# The DRAG pulse for a weakly anharmonic qubit

A microwave pulse that drives the 0–1 transition of a three-level ladder also couples level 1 to level 2. Population left in level 2 after the pulse is called **leakage**. Derivative removal by adiabatic gate (DRAG) suppresses it with a quadrature envelope proportional to the derivative of the main envelope, and corrects the qubit rotation with a time-dependent detuning. Both corrections follow from an expansion in the inverse product of anharmonicity and gate time.

## 1. Conventions and premises

Hamiltonians are divided by $\hbar$, so energies are angular frequencies. A dot denotes a time derivative. For levels $j<k$ define

$$P_j=|j\rangle\langle j|,\qquad X_{jk}=|j\rangle\langle k|+|k\rangle\langle j|,\qquad Y_{jk}=-i|j\rangle\langle k|+i|k\rangle\langle j|,$$

and let $N=P_1+2P_2$. The derivation rests on four premises.

1. **Closed ladder.** There are three levels, with energies $0$, $\omega_{01}$ and $2\omega_{01}+\Delta$, and no decoherence. The anharmonicity $\Delta=\omega_{12}-\omega_{01}$ is nonzero and carries a sign. Levels 0 and 1 form the qubit.
2. **Drive.** The drive couples neighbouring levels. The ratio of the 1–2 to the 0–1 matrix element is a fixed number $\lambda>0$. An in-phase envelope $\Omega_x(t)$ and a quadrature envelope $\Omega_y(t)$ modulate a carrier of phase $\varphi(t)$. The detuning is $\delta(t)=\omega_{01}-\dot\varphi$. The drive is zero outside $0\le t\le t_g$, and $\Omega_y$ may switch with a step.
3. **Rotating-wave approximation.** The carrier frequency is taken to be much larger than $|\Delta|$, $|\delta|$, $1/t_g$ and the envelopes. Terms oscillating at twice the carrier frequency are dropped.
4. **Slow pulse.** The product $t_g\Omega_x$ is a fixed smooth function of $t/t_g$ that vanishes at both ends. Its area $\theta=\int_0^{t_g}\Omega_x\,dt$ is the intended rotation angle. The small parameter is

$$\epsilon=\frac{1}{|\Delta|\,t_g}\ll1 .$$

The corrections $\Omega_y$ and $\delta$ are sought at order $\epsilon/t_g$.

## 2. The frame of the carrier

Premises 1 and 2 give the laboratory Hamiltonian

$$H_{\rm lab}=\omega_{01}N+\Delta P_2+(\Omega_x\cos\varphi+\Omega_y\sin\varphi)(X_{01}+\lambda X_{12}).$$

With the complex envelope $\Omega=\Omega_x+i\Omega_y$, the drive factor is $\tfrac12(\Omega e^{-i\varphi}+\Omega^*e^{i\varphi})$.

If a state is transformed by a unitary matrix $V(t)$, differentiating $V\psi$ shows that the new state obeys the Schrödinger equation with

$$H'=VHV^\dagger+i\dot VV^\dagger. \tag{1}$$

Take $V=e^{i\varphi N}$ first. The second term of (1) is $-\dot\varphi N$, which turns $\omega_{01}N$ into $\delta N$. The first term multiplies each raising operator $|j+1\rangle\langle j|$ by $e^{i\varphi}$, so the drive factor that goes with it becomes $\tfrac12(\Omega+\Omega^*e^{2i\varphi})$. Premise 3 removes the oscillating part and leaves

$$H=\Delta P_2+H_x+H_1, \tag{2}$$

$$H_x=\frac{\Omega_x}{2}(X_{01}+\lambda X_{12}),\qquad H_1=\delta N+\frac{\Omega_y}{2}(Y_{01}+\lambda Y_{12}).$$

In units of $1/t_g$, the three terms of (2) are of order $1/\epsilon$, $1$ and $\epsilon$. The wanted part of $H_x$ is $\Omega_xX_{01}/2$. The unwanted part, proportional to $X_{12}$, is of the same order.

## 3. The adiabatic frame

To remove the unwanted part, apply (1) again with a frame that follows the envelope:

$$V=e^{iS},\qquad S=-\frac{\Omega_x}{2\Delta}K,\qquad K=\mu Y_{01}+\lambda Y_{12}.$$

The real constant $\mu$ is left open. Because $\Omega_x$ vanishes at both ends, $V$ is the identity there. A gate computed in this frame is therefore the gate produced by (2).

The generator $S$ is a scalar function times a constant matrix, so it commutes with $\dot S$ and $i\dot VV^\dagger=-\dot S$. The Baker–Campbell–Hausdorff expansion gives

$$H'=VHV^\dagger-\dot S=H+i[S,H]+\tfrac12\,i\big[S,\,i[S,H]\big]+\dots-\dot S. \tag{3}$$

Since $S$ is of order $\epsilon$, each commutator with it raises the order by one. Multiplying out the matrices gives the commutators needed:

$$i[Y_{12},P_2]=X_{12},\qquad i[Y_{02},P_2]=X_{02},\qquad [Y_{01},P_2]=0,$$

$$i[Y_{01},X_{01}]=2(P_0-P_1),\qquad i[Y_{12},X_{12}]=2(P_1-P_2),$$

$$i[Y_{01},X_{12}]=X_{02},\qquad i[Y_{12},X_{01}]=-X_{02}.$$

**Order zero.** The large term $\Delta P_2$ carries over unchanged. Its first commutator is $i[S,\Delta P_2]=-\lambda\Omega_xX_{12}/2$, so

$$H'_0=H_x+i[S,\Delta P_2]=\frac{\Omega_x}{2}X_{01}.$$

The unwanted coupling has disappeared at this order, for any $\mu$.

**Order one.** Four terms contribute: $H_1$, $-\dot S$, the first commutator with $H_x$ and the second commutator with $\Delta P_2$. The last two combine into

$$i\Big[S,\;H_x-\frac{\lambda\Omega_x}{4}X_{12}\Big]=-\frac{\Omega_x^2}{4\Delta}\;i\Big[K,\;X_{01}+\frac{\lambda}{2}X_{12}\Big].$$

From the list of commutators,

$$i\Big[K,\;X_{01}+\frac{\lambda}{2}X_{12}\Big]=2\mu(P_0-P_1)+\lambda^2(P_1-P_2)+\frac{\lambda(\mu-2)}{2}X_{02}.$$

Adding $H_1$ and $-\dot S=\dot\Omega_xK/(2\Delta)$ yields

$$\begin{aligned}H'_1={}&\frac12\Big(\Omega_y+\mu\frac{\dot\Omega_x}{\Delta}\Big)Y_{01}+\frac\lambda2\Big(\Omega_y+\frac{\dot\Omega_x}{\Delta}\Big)Y_{12}+\frac{\lambda(2-\mu)\Omega_x^2}{8\Delta}X_{02}\\&+\delta N-\frac{\Omega_x^2}{4\Delta}\Big[2\mu P_0+(\lambda^2-2\mu)P_1-\lambda^2P_2\Big].\end{aligned} \tag{4}$$

All further terms of (3) are of order $\epsilon^2/t_g$ or higher.

## 4. The DRAG conditions

Equation (4) contains three errors that the choices of $\Omega_y$, $\mu$ and $\delta$ can remove.

**Coupling to level 2.** The $Y_{12}$ term vanishes when $\Omega_y=-\dot\Omega_x/\Delta$.

**Tilt of the rotation axis.** With that quadrature, the $Y_{01}$ term vanishes when $\mu=1$.

**Residual detuning.** The coefficient of $P_1$ minus that of $P_0$ is

$$d=\delta-\frac{(\lambda^2-4\mu)\,\Omega_x^2}{4\Delta}. \tag{5}$$

The $\lambda^2$ part is the shift of level 1 caused by its coupling to level 2. The $\mu$ part comes from the rotation of the frame within the qubit subspace. Setting $d=0$ at $\mu=1$ completes the **DRAG pulse**:

$$\boxed{\;\Omega_y=-\frac{\dot\Omega_x}{\Delta},\qquad \delta=\frac{(\lambda^2-4)\,\Omega_x^2}{4\Delta}\;} \tag{6}$$

With these choices the quadrature term of (2) equals $\dot S$. It commutes with $V$ and cancels the $-\dot S$ in (3) to all orders. It is thus a counterdiabatic term, one that offsets the motion of the frame. What remains depends on time through $\Omega_x$ alone:

$$\begin{aligned}H'={}&\Delta P_2+\frac{\Omega_x}{2}X_{01}-\frac{\Omega_x^2}{2\Delta}(P_0+P_1)+\frac{(3\lambda^2-8)\Omega_x^2}{4\Delta}P_2\\&+\frac{\lambda\Omega_x^2}{8\Delta}X_{02}+O\!\left(\frac{\Omega_x^3}{\Delta^2}\right).\end{aligned} \tag{7}$$

The $X_{02}$ term is removed by one more change of frame, $e^{iS_2}$, with

$$S_2=-\frac{\lambda\Omega_x^2}{8\Delta^2}Y_{02},\qquad i[S_2,\Delta P_2]=-\frac{\lambda\Omega_x^2}{8\Delta}X_{02}.$$

This generator also vanishes at both ends. It is of order $\epsilon^2$, so its derivative and its other commutators are of order $\epsilon^2/t_g$ or higher. Up to such a remainder, the qubit block is decoupled from level 2 and equals $\Omega_xX_{01}/2$ plus a multiple of the identity.

By Duhamel's formula, the propagators of two Hermitian Hamiltonians differ in norm by at most the time integral of the norm of their difference. The remainder therefore changes the gate by $O(\epsilon^2)$. On qubit states,

$$U=e^{i\gamma}\,e^{-i\theta X_{01}/2}+O(\epsilon^2),\qquad \gamma=\int_0^{t_g}\frac{\Omega_x^2}{2\Delta}\,dt. \tag{8}$$

This is the intended rotation, up to a phase common to both qubit states.

Equation (8) refers to the frame of the carrier, whose phase is $\varphi=\omega_{01}t-\chi(t)$ with $\chi(t)=\int_0^t\delta\,dt'$. To act in the same frame, later pulses must retain the phase offset $\chi(t_g)$.

## 5. The spectral zero

Define the spectrum of the envelope as

$$F(\nu)=\int_0^{t_g}\Omega(t)\,e^{i\nu t}\,dt,$$

and let $F_x(\nu)$ be the same transform of $\Omega_x$. On a carrier at $\omega_{01}$, the offset $\nu$ corresponds to the laboratory frequency $\omega_{01}+\nu$. Integration by parts, with $\Omega_x=0$ at both ends, shows that the transform of $\dot\Omega_x$ is $-i\nu F_x$. For $\Omega=\Omega_x-i\dot\Omega_x/\Delta$ this gives

$$F(\nu)=\Big(1-\frac{\nu}{\Delta}\Big)F_x(\nu). \tag{9}$$

The component at the qubit frequency is unchanged, $F(0)=\theta$. The component at $\nu=\Delta$, which is the 1–2 transition frequency, is zero for every envelope allowed by premise 4.

To first order in the drive amplitude, (2) gives a 1–2 transition amplitude of magnitude $\lambda|F(\Delta)|/2$, so the zero cancels that amplitude. The zero belongs to the envelope $\Omega$ before frequency modulation. The detuning multiplies this envelope by $e^{i\chi(t)}$, and since $\delta$ is quadratic in $\Omega_x$, the spectrum changes at third order in the drive amplitude.

## 6. The errors that remain

Consider a bit flip, $\theta=\pi$, starting from level 0. Let $p_j$ be the final population of level $j$, and let the slope $\dot\Omega_x$ have the same nonzero magnitude $r$ at both ends. Three pulses are compared:

- the **plain** pulse, with $\Omega_y=\delta=0$, described by the frame $\mu=0$;
- the pulse with the **quadrature alone**, with $\delta=0$ and $\mu=1$;
- the **full DRAG** pulse (6), with $\mu=1$.

In each case the $Y_{01}$ term of (4) vanishes. At leading order the qubit amplitudes are $c_0=\cos(\vartheta/2)$ and $c_1=-i\sin(\vartheta/2)$, where $\vartheta(t)=\int_0^t\Omega_x\,dt'$.

### Leakage

Write $h_{jk}=\langle j|H'|k\rangle$. The amplitude of level 2 obeys $i\dot c_2=h_{22}c_2+f$, with $f=h_{20}c_0+h_{21}c_1$ and $c_2(0)=0$. An integrating factor gives

$$p_2=\left|\int_0^{t_g}f\,e^{i\Phi}\,dt\right|^2,\qquad \Phi(t)=\int_0^th_{22}\,dt'.$$

To first order in the couplings $h_{20}$ and $h_{21}$, the amplitudes $c_0$ and $c_1$ follow the qubit block, so $f$ varies on the time scale $t_g$. The phase advances at the rate $\Delta[1+O(\epsilon^2)]$. Each integration by parts then produces boundary terms and a remaining integral with one more factor of $\epsilon$. An end at which the first nonvanishing derivative of $f$ is the $n$th contributes a leading amplitude of magnitude $|f^{(n)}|/|\Delta|^{n+1}$.

For the plain pulse, (4) gives $h_{21}=i\lambda\dot\Omega_x/(2\Delta)$. At the start $f$ vanishes, because $c_1$ and $\Omega_x$ do. At the finish $|c_1|\simeq1$ and $|f|\simeq\lambda r/(2|\Delta|)$. This is the case $n=0$, so

$$p_2^{\rm plain}\simeq\frac{\lambda^2r^2}{4\Delta^4}=O(\epsilon^4). \tag{10}$$

With the quadrature, with or without the detuning, $h_{21}$ is of third order in $\Omega_x$ and $h_{20}\simeq\lambda\Omega_x^2/(8\Delta)$. Now $f$ has a double zero at the ends, so $n=2$. At the start $c_0=1$ and $|\ddot f|=\lambda r^2/(4|\Delta|)$. The contribution of the finish is of higher order, because $c_0$ vanishes there at leading order. Hence

$$p_2^{\rm quad}\simeq\frac{\lambda^2r^4}{16\Delta^8}=O(\epsilon^8). \tag{11}$$

### Incomplete rotation

With $Z=P_0-P_1$, the residual detuning (5) adds $-dZ/2$ to the qubit block, apart from a multiple of the identity. In the frame of the ideal rotation, $Z$ becomes $Z\cos\vartheta+Y_{01}\sin\vartheta$. The second term connects the two qubit states, so first-order perturbation theory leaves behind the population

$$p_0\simeq\frac14\left(\int_0^{t_g}d\,\sin\vartheta\,dt\right)^2. \tag{12}$$

For $\delta=0$ this is of order $\epsilon^2$. For the full DRAG pulse $d=0$, and (8) gives $p_0=O(\epsilon^4)$.

## 7. Illustration: a model niobium phase qubit

Model the phase qubit as a current-biased Josephson junction whose three lowest levels in one potential well form the ladder. Assume $\omega_{01}/2\pi$ = 6 GHz, $\Delta/2\pi$ = −200 MHz and $\lambda^2$ = 2. The results are those of this model and are not properties of niobium.

For a gate time $t_g$ = 20 ns, the expansion parameter is $\epsilon$ = 0.0398. Choose the half-sine envelope

$$\Omega_x=\frac{\pi^2}{2t_g}\sin\frac{\pi t}{t_g},\qquad \vartheta=\frac\pi2\Big(1-\cos\frac{\pi t}{t_g}\Big),\qquad r=\frac{\pi^3}{2t_g^2}.$$

Equations (6) and (9) fix the control settings:

- The in-phase envelope $\Omega_x/2\pi$ peaks at 39.3 MHz.
- The quadrature $\Omega_y/2\pi$ is a half cosine, running from 4.91 MHz to the negative of that value.
- The detuning $\delta/2\pi$ peaks at 3.86 MHz, so the carrier dips below the qubit frequency at mid-pulse.
- The final phase offset is $\chi(t_g)=(\lambda^2-4)\pi^4/(32\Delta t_g)$ = 0.242 rad.
- The zero of the envelope spectrum corresponds to 5.80 GHz.

For this envelope, (10) and (11) become

$$p_2^{\rm plain}\simeq\frac{\lambda^2\pi^6\epsilon^4}{16},\qquad p_2^{\rm quad}\simeq\frac{\lambda^2\pi^{12}\epsilon^8}{256}.$$

Poisson's integral for the Bessel function $J_1$, namely $\int_0^\pi\sin^2u\,\cos(z\cos u)\,du=\pi J_1(z)/z$, evaluates (12) for $\delta=0$:

$$p_0\simeq\left[\frac{(\lambda^2-4\mu)\,\pi^3J_1(\pi/2)\,\epsilon}{16}\right]^2.$$

The table sets these leading-order estimates beside a numerical solution of the Schrödinger equation with Hamiltonian (2), obtained by the fourth-order Magnus method in 64 equal steps.

| Pulse | $p_2$, numerical | $p_2$, leading order | $p_0$, numerical | $p_0$, leading order |
|---|---|---|---|---|
| Plain | 2.9 × 10⁻⁴ | 3.0 × 10⁻⁴ | 0.0076 | 0.0076 |
| Quadrature alone | 5.5 × 10⁻⁸ | 4.5 × 10⁻⁸ | 0.0078 | 0.0076 |
| Full DRAG | 6.5 × 10⁻⁸ | 4.5 × 10⁻⁸ | 1.0 × 10⁻⁴ | zero at order $\epsilon^2$ |

The quadrature alone lowers the leakage by a factor of 5200. It leaves $p_0$ nearly unchanged, because $\lambda^2-4\mu$ changes from $2$ to $-2$ and keeps its magnitude. Adding the detuning lowers $p_0$ by a factor of 78. Together, the two corrections reduce the probability of a failed bit flip, $p_0+p_2$, from 0.0079 to 1.0 × 10⁻⁴.

The gate time $t_g$ is varied in the figure at fixed $\Delta/2\pi$ = −200 MHz and $\lambda^2$ = 2; the lines are the leading-order estimates for the half-sine envelope, and the points are the numerical values of the table at 20 ns. The leakage falls as $t_g^{-4}$ for the plain pulse and as $t_g^{-8}$ with the quadrature $\Omega_y$, whereas $p_0$ for $\delta=0$ falls only as $t_g^{-2}$ and is the larger error throughout. The separately marked point, the numerical $p_0$ of the full DRAG pulse, shows how far the detuning lowers this error.

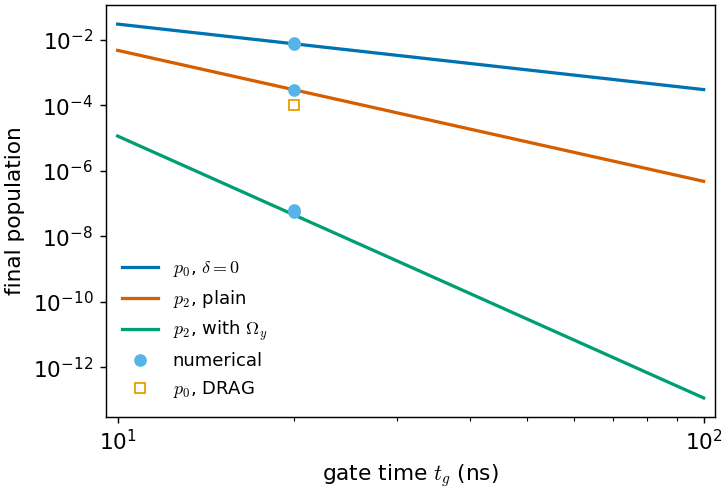

